Dear colleague,

When a tracer diffuses by two mechanisms side by side, each with a constant activation enthalpy and prefactor, its Arrhenius plot is convex. The curvature is fixed by the shares of the two mechanisms and the difference of their enthalpies. I derive this below, turn it into a test for which you need three measured diffusivities, and evaluate it for a model of phosphorus in silicon.

## Premises

I write $\beta=1/kT$, with $k$ Boltzmann's constant and $T$ the absolute temperature, and take all derivatives at fixed pressure. The Arrhenius plot is the graph of $\ln D$ against $\beta$. The diffusivity $D$ may be expressed in any fixed unit, since a change of unit adds a constant to $\ln D$. I call the plot convex where its second derivative is positive or zero, and concave where it is negative.

1. The temperature, the Fermi level and the band edges are uniform, and no electric field acts on the tracer. The native point defects have their equilibrium concentrations.
2. The tracer, a silicon isotope or a dopant, has the concentration $C(x,t)$ and is immobile except in two mobile forms, $i=1,2$. Each form is in local equilibrium with the immobile atoms and holds a fraction $p_i\ll1$ of the tracer, independent of $C$. Each obeys Fick's law with its own diffusivity $d_i$.
3. Formation and migration are thermally activated: $p_i=\exp(-\beta G_i^{f})$ and $d_i=d_{i0}\exp(-\beta G_i^{m})$. Each Gibbs energy has the form $G=H-TS$, and the enthalpies $H$, the entropies $S$ and the factors $d_{i0}$ are independent of temperature.

By premise 2 the tracer flux is the sum of the fluxes of the two forms, whose concentrations are $p_iC$. By premise 1 the fractions $p_i$ do not depend on position, so they can be taken out of the gradient:

$$J=-\sum_i d_i\,\frac{\partial (p_iC)}{\partial x}=-(p_1d_1+p_2d_2)\,\frac{\partial C}{\partial x}.$$

The diffusivity you measure is the coefficient of the gradient. With $D_i=p_id_i$ and premise 3 it is

$$D=D_1+D_2,\qquad D_i=A_i\,e^{-\beta Q_i}, \tag{1}$$

where the activation enthalpy $Q_i=H_i^{f}+H_i^{m}$ and the positive prefactor $A_i=d_{i0}\exp[(S_i^{f}+S_i^{m})/k]$ are constants.

For phosphorus I take form 1 to be the ionised donor paired with a neutral native defect, and form 2 the donor paired with a singly negative one. Making the second pair takes one electron from the Fermi level $E_F$, so $G_2^{f}$ contains the term $-E_F$, while $G_1^{f}$ does not. For nondegenerate carriers the electron density obeys $n/n_i=\exp[\beta(E_F-E_i)]$, where $n_i$ and $E_i$ are the intrinsic density and the intrinsic Fermi level. Hence $p_2$ is its intrinsic value multiplied by $n/n_i$, and

$$D=D^{0}+D^{-}\,\frac{n}{n_i}. \tag{2}$$

Here $D^{0}$ and $D^{-}$ are the neutral and charged-defect parts in the intrinsic crystal, and it is to them that I apply premise 3. Unless I say otherwise, the doping is far below $n_i$ and I set $n=n_i$. Equation (2) is then equation (1) with $D_1=D^{0}$ and $D_2=D^{-}$.

## The slope

Define the apparent enthalpy as the negative local slope of the plot, and introduce the share of mechanism 1 and the enthalpy difference:

$$Q=-\frac{d\ln D}{d\beta},\qquad w=\frac{D_1}{D},\qquad \Delta=Q_2-Q_1 .$$

The share of mechanism 2 is $1-w$. Both $D_i$ are positive, so $0<w<1$. From (1) each part obeys $dD_i/d\beta=-Q_iD_i$, and therefore

$$Q=-\frac1D\,\frac{dD}{d\beta}=\frac{Q_1D_1+Q_2D_2}{D}=wQ_1+(1-w)Q_2. \tag{3}$$

The apparent enthalpy is the mean of the two enthalpies, weighted by the shares of the transport. For $\Delta\neq0$ it lies strictly between them.

## The curvature

In (3) the temperature enters through $w$. Taking the logarithm of its definition gives $\ln w=\ln D_1-\ln D$, and differentiation gives

$$\frac1w\,\frac{dw}{d\beta}=-Q_1+Q=(1-w)(Q_2-Q_1),$$

where the last step uses (3). Thus

$$\frac{dw}{d\beta}=w(1-w)\,\Delta. \tag{4}$$

Cooling raises $\beta$, so it shifts the transport toward the mechanism of lower enthalpy. Now write (3) as $Q=Q_2-w\Delta$. Since $Q_2$ and $\Delta$ are constants, $dQ/d\beta=-\Delta\,dw/d\beta$, and (4) yields the result:

$$\boxed{\;\frac{dQ}{d(1/kT)}=-w(1-w)(Q_1-Q_2)^2\;} \tag{5}$$

By the curvature $\kappa$ I mean the second derivative of the plot. The definition of $Q$ makes it the negative of (5):

$$\kappa=\frac{d^2\ln D}{d\beta^2}=w(1-w)\,\Delta^2\ \ge\ 0. \tag{6}$$

Under premises 1 to 3 the plot is therefore convex at every temperature. It is straight if $Q_1=Q_2$ and strictly convex otherwise. If you plot against $1/T$, the second derivative is $\kappa/k^2$ and has the same sign.

Two consequences follow for $\Delta\neq0$. First, $d/dT=-(1/kT^2)\,d/d\beta$ gives $dQ/dT=\kappa/kT^2>0$, so the plot is steeper at its hot end. Second, a strictly convex function lies below a chord between the chord's end points and above its extension outside them. An Arrhenius line through two of your points therefore overestimates $D$ when you interpolate and underestimates it when you extrapolate, in either direction.

## Where the plot bends

For $\Delta\neq0$, introduce the logarithm of the ratio of the two parts,

$$u=\ln\frac{D_1}{D_2}=\Delta\,(\beta-\beta_\times),\qquad \beta_\times=\frac{\ln(A_2/A_1)}{\Delta}. \tag{7}$$

The parts are equal at $\beta=\beta_\times$. This crossover lies at a positive temperature $T_\times=1/k\beta_\times$ if the mechanism with the larger enthalpy also has the larger prefactor. In terms of $u$ the share is

$$w=\frac{1}{1+e^{-u}}=\frac12\left(1+\tanh\frac u2\right).$$

Substituting this in (3) and (6), and using $1-\tanh^2(u/2)=1/\cosh^2(u/2)$, we obtain

$$Q=\frac{Q_1+Q_2}{2}-\frac{\Delta}{2}\tanh\frac u2,\qquad \kappa=\frac{\Delta^2}{4\cosh^2(u/2)}. \tag{8}$$

The curvature peaks at the crossover with the value $\Delta^2/4$, and there $Q$ is the arithmetic mean of the two enthalpies. It falls to half its peak where $\cosh(u/2)=\sqrt2$, that is, at $|u|=2\ln(1+\sqrt2)$. The full width of the bend at half maximum, measured in $\beta$, is therefore

$$W=\frac{4\ln(1+\sqrt2)}{|\Delta|}. \tag{9}$$

A smaller enthalpy difference makes the bend both weaker and wider.

## A test with three temperatures

You can test convexity without differentiating your data. Choose three points equally spaced in $\beta$: a middle one at $\beta_m$, a hot one at $\beta_m-h$ and a cold one at $\beta_m+h$, with $h>0$. Call the diffusivities $D_m$, $D_h$ and $D_c$, and define the sag of the middle point below the chord:

$$s=\tfrac12\left(\ln D_h+\ln D_c\right)-\ln D_m .$$

Let $w_m$ be the share at the middle point. Equation (1) gives

$$\frac{D_h}{D_m}=w_me^{hQ_1}+(1-w_m)e^{hQ_2},\qquad \frac{D_c}{D_m}=w_me^{-hQ_1}+(1-w_m)e^{-hQ_2}.$$

The product of these two ratios is $e^{2s}$. Multiplying out,

$$e^{2s}=w_m^2+(1-w_m)^2+2w_m(1-w_m)\cosh(h\Delta).$$

With $w_m^2+(1-w_m)^2=1-2w_m(1-w_m)$ and $\cosh y-1=2\sinh^2(y/2)$, this becomes

$$s=\frac12\ln\left[1+4w_m(1-w_m)\sinh^2\frac{h\Delta}{2}\right]. \tag{10}$$

No expansion in $h$ has been made, so the sag is positive or zero for any spacing. For small $h$ it reduces to $\kappa h^2/2$, in agreement with (6). Because $4w_m(1-w_m)\le1$, equation (10) also gives $s\le\ln\cosh(h\Delta/2)$. Inverting this inequality turns a measured sag into a lower bound on the enthalpy difference:

$$|\Delta|\ \ge\ \frac2h\,\operatorname{arcosh}\left(e^{s}\right). \tag{11}$$

The bound requires no knowledge of the prefactors, and it becomes an equality when the middle point is at the crossover.

Suppose your three values of $\ln D$ have independent errors of standard deviation $\sigma$. They enter $s$ with the coefficients $1/2$, $1/2$ and $-1$, whose squares add to $3/2$, so the standard deviation of the sag is

$$\sigma_s=\sqrt{3/2}\;\sigma. \tag{12}$$

An error $\delta T$ in an annealing temperature contributes $Q\,\delta T/kT^2$ to the error of $\ln D$, to first order in $\delta T$, by the definition of $Q$.

## The role of constant enthalpies

To see what the sign in (6) owes to premise 3, keep the sum $D=D_1+D_2$ but let each local enthalpy $Q_i=-d\ln D_i/d\beta$ depend on temperature. Equations (3) and (4) still hold, because they were obtained from $dD_i/d\beta=-Q_iD_i$. Differentiating (3) now produces the additional terms $w\,dQ_1/d\beta+(1-w)\,dQ_2/d\beta$. With $d/d\beta=-kT^2\,d/dT$ the curvature becomes

$$\kappa=w(1-w)\Delta^2+kT^2\left[w\frac{dQ_1}{dT}+(1-w)\frac{dQ_2}{dT}\right]. \tag{13}$$

A concave stretch in the plot of such a sum thus requires that at least one local enthalpy fall with rising temperature.

Equation (2) supplies a case of this kind. Let a uniform background of ionised donors fix $n\gg n_i$, with the carriers still nondegenerate. Take parabolic bands with constant masses and a gap linear in $T$ that extrapolates to $H_g$ at zero temperature, so that $n_i\propto T^{3/2}\exp(-\beta H_g/2)$. If $Q^{-}$ is the constant enthalpy of $D^{-}$, the part $D_2=D^{-}n/n_i$ is proportional to $\beta^{3/2}\exp[-\beta(Q^{-}-H_g/2)]$, and its local enthalpy is

$$Q_2=Q^{-}-\tfrac12H_g-\tfrac32kT .$$

Inserting $dQ_2/dT=-3k/2$ and $dQ_1/dT=0$ in (13) gives

$$\kappa=(1-w)\left[w\Delta^2-\tfrac32(kT)^2\right]. \tag{14}$$

At fixed electron density the plot is therefore concave wherever $w\Delta^2<\tfrac32(kT)^2$, with $w$ and $\Delta$ taken at that temperature. To apply (5) and (10) to phosphorus with constant enthalpies, you should keep the crystal intrinsic at all three temperatures.

## Numerical illustration

Consider a model of dilute phosphorus in intrinsic silicon. For the neutral part I assume $A_1$ = 0.5 cm²/s and $Q_1$ = 3.5 eV. For the charged-defect part I assume $A_2$ = 50 cm²/s and $Q_2$ = 4.0 eV. All the numbers that follow belong to this model.

Equation (7) puts the crossover at 1260 K. By (8) the apparent enthalpy there is 3.75 eV, and the curvature has its peak value of 0.0625 eV².

Let your anneals span 1100 K to 1500 K. The point midway in $\beta$ is then at 1269 K, and $h$ = 1.41 eV⁻¹. Equations (1), (3) and (6) give:

| Point | $T$ (K) | $D$ (cm²/s) | Neutral share $w$ | $Q$ (eV) | $\kappa$ (eV²) |
|---|---|---|---|---|---|
| cold | 1100 | 6.96 × 10⁻¹⁷ | 0.661 | 3.669 | 0.0560 |
| middle | 1269 | 1.29 × 10⁻¹⁴ | 0.492 | 3.754 | 0.0625 |
| hot | 1500 | 2.69 × 10⁻¹² | 0.324 | 3.838 | 0.0547 |

The neutral part carries most of the transport at the cold end, and the charged-defect part most of it at the hot end. The window, $2h$ = 2.81 eV⁻¹, is narrower than the bend, for which (9) gives $W$ = 7.05 eV⁻¹. Across the window the apparent enthalpy rises by 0.169 eV, which is 34 percent of $\Delta$. Reading the two end slopes as $Q_1$ and $Q_2$ would thus underestimate their difference.

How close do your anneals come to showing either enthalpy alone? The figure plots $Q$ from (8) against $\beta$ for the assumed prefactors and enthalpies, with the three points of the table marked. All three lie on the steep part around the crossover, well away from both $Q_1$ = 3.5 eV and $Q_2$ = 4.0 eV, and the curve levels off toward $Q_1$ only far beyond your cold point at 1100 K.

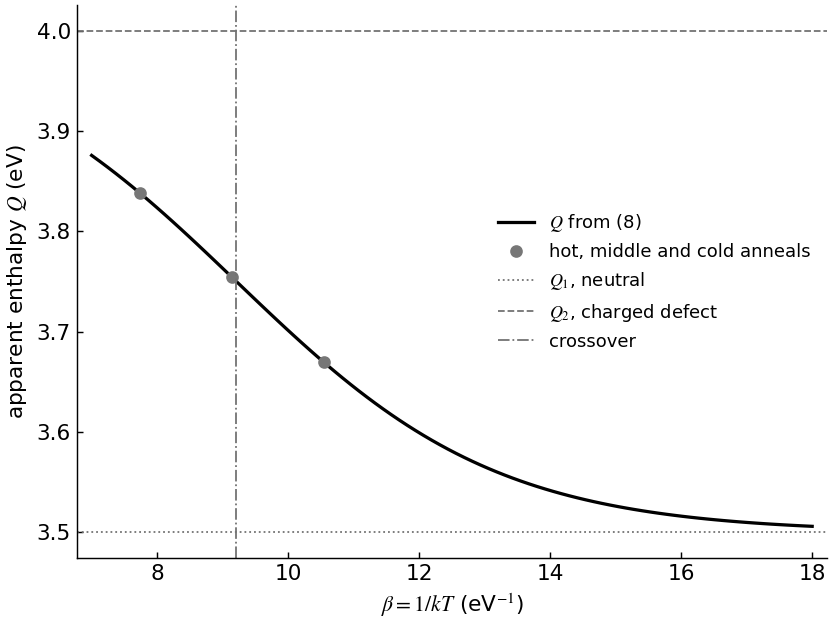

A straight line through the two end points has the enthalpy 3.75 eV, which belongs to neither mechanism. If you extend that line to 900 K, the model's diffusivity exceeds it by a factor of 1.39.

The sag from (10) is $s$ = 0.0606, so the middle diffusivity lies 5.9 percent below the line. From this sag, (11) returns $|\Delta|\ge$ 0.4999 eV. The bound nearly reaches the assumed difference of 0.5 eV because the middle point is close to the crossover.

Finally, assume an error $\sigma$ = 0.01 in each value of $\ln D$. Equation (12) gives $\sigma_s$ = 0.0122, and the sag amounts to 4.9 standard deviations. At the middle point a temperature error of 0.37 K would by itself shift $\ln D$ by $\sigma$.